## The instantaneous valve in a vapour-draw pulse

A trimethylaluminium cylinder has a headspace of volume $V$, initially at the vapour pressure $P_v$. Liquid refills it at volumetric conductance $E$, and a diaphragm valve of open conductance $C$ drains it into a line of zero back pressure. The vapour is an ideal gas of fixed molecular composition at constant temperature $T$; $P_v$, $E$ and $C$ are constant, and $N$ counts gas particles.

**Where the assumption enters.** Let $g(s)$ be the open fraction of the valve conductance at time $s$. The particle balance and the dose are

$$V\frac{dP}{ds}=E(P_v-P)-C\,g(s)\,P,\qquad N=\frac{C}{k_BT}\int g(s)\,P(s)\,ds .$$

The assumption is that the valve moves instantaneously: $g=1$ for $0<s<t$ and $g=0$ otherwise. The balance then has constant coefficients, and with $P_s=P_vE/(E+C)$ and $\tau=V/(E+C)$,

$$P(s)=P_s+(P_v-P_s)e^{-s/\tau},$$

$$N_0(t)=\frac{C}{k_BT}\left[P_st+(P_v-P_s)\tau\left(1-e^{-t/\tau}\right)\right].$$

**The first correction.** Now let $g$ rise linearly from 0 to 1 over a time $a$, starting at $s=0$, and fall linearly to 0 over a time $b$, starting at $s=t$. Both $a$ and $b$ are small compared with $t$ and $\tau$.

*Opening.* During the rise $P=P_v+O(a)$, so refilling contributes to the pressure at order $a^2$. Since $\int_0^a g\,ds=a/2$, at $s=a$

$$P(a)=P_v-\frac{CP_v}{V}\frac{a}{2}+O(a^2),$$

and $CP_va/(2k_BT)$ particles have left, to the same order. An instantaneous valve opened at $s=a/2$ gives the same pressure and the same dose at $s=a$. To first order the ramp is therefore a delay of $a/2$, and the dose delivered by time $t$ is

$$N_0(t-a/2)=N_0(t)-\frac a2\frac{CP(t)}{k_BT}+O(a^2).$$

*Closing.* The fall begins at pressure $P(t)$ to leading order and has area $b/2$, so it adds $CP(t)b/(2k_BT)$. Together,

$$\boxed{\Delta N=\frac{b-a}{2}\,\frac{C\,P(t)}{k_BT}}$$

Here $P(t)$ is the pressure from the instantaneous-valve solution. Equal ramps cancel at this order. The opening loss is set by the final pressure $P(t)$, not by $P_v$: gas withheld during opening leaves the headspace fuller, and part of it is delivered later in the pulse.

**Size for a 15 ms pulse.** Take a model cylinder with these assumed values: $V=$ 20 cm³, $C=$ 1000 cm³ s⁻¹, $E=$ 200 cm³ s⁻¹, $P_v=$ 1200 Pa, $T=$ 295 K, $a=$ 3 ms and $b=$ 1 ms. Then:

| Quantity | Value |
|---|---|
| $\tau$ | 16.7 ms |
| $P(t)/P_v$ | 0.505 |
| $N_0$ | 3.16 × 10¹⁸ particles |
| $\Delta N$ | −1.49 × 10¹⁷ particles |
| $\Delta N/N_0$ | −4.71 % |

Integrating the balance numerically through both ramps gives a relative change of −4.78 %. In this model the slower opening outweighs the closing tail, and the instantaneous-valve formula overstates the dose.

The pulse length $t$ is varied in the plot of the first-order correction $\Delta N$, with $a=$ 3 ms, $b=$ 1 ms and the other parameters held at the values above. The loss shrinks as the pulse lengthens and levels off at the value set by $P_s$. Putting $P_v$ in place of $P(t)$ would overstate the loss over the whole range shown.

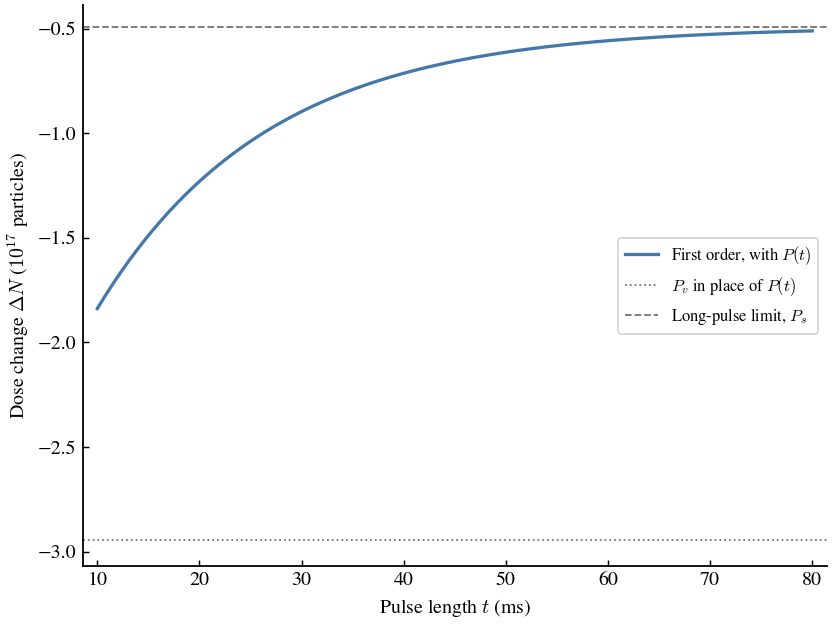

